A phonon code can reuse statically screened electron-phonon vertices at the phonon frequency $\omega_0$, or recompute the screening there. Suppose the dynamic correction $\Delta\Pi=\Pi(\omega_0)-\Pi(0)$ to the phonon self-energy must be good to 10%. The mean-field model below, with one undamped response channel $\chi_s$ and a frequency-independent interaction, sets the switching point. Compare the blue and black curves at $\Delta_s=10\ \mathrm{Ha}^{-1}$, where they are well separated.

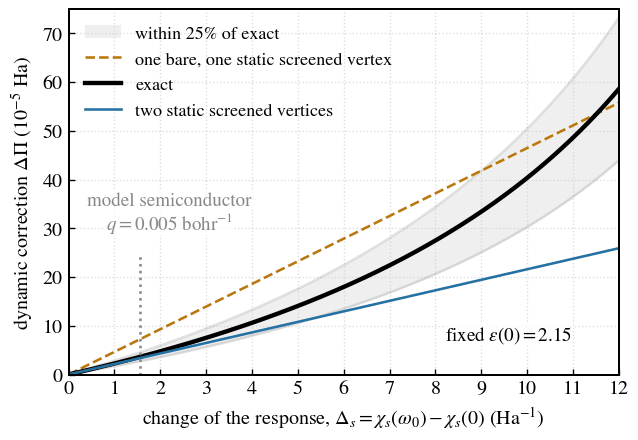

I read $21.5\pm0.5$ on blue and $40.5\pm0.5$ on black, a ratio of $0.53\pm0.02$. In a single channel this ratio is exactly $1-W\Delta_s$, where $W$ is the statically screened interaction, so

$$W=\frac{1-0.53}{10}=0.047\pm0.002\ \mathrm{Ha}.$$

The 10% limit is then

$$\Delta_s=\frac{0.10}{W}=2.1\pm0.1\ \mathrm{Ha}^{-1}.$$

Read directly at that abscissa, the gap between the curves is about as large as the reading error. Replacing 0.10 by 0.25 predicts where blue leaves the grey band, which checks $W$.

For this interaction and $\varepsilon(0)$, set the switch at $\Delta_s=2.0\ \mathrm{Ha}^{-1}$: two static screened vertices below it, screening recomputed at $\omega_0$ above. The dotted line shows which treatment the model semiconductor needs.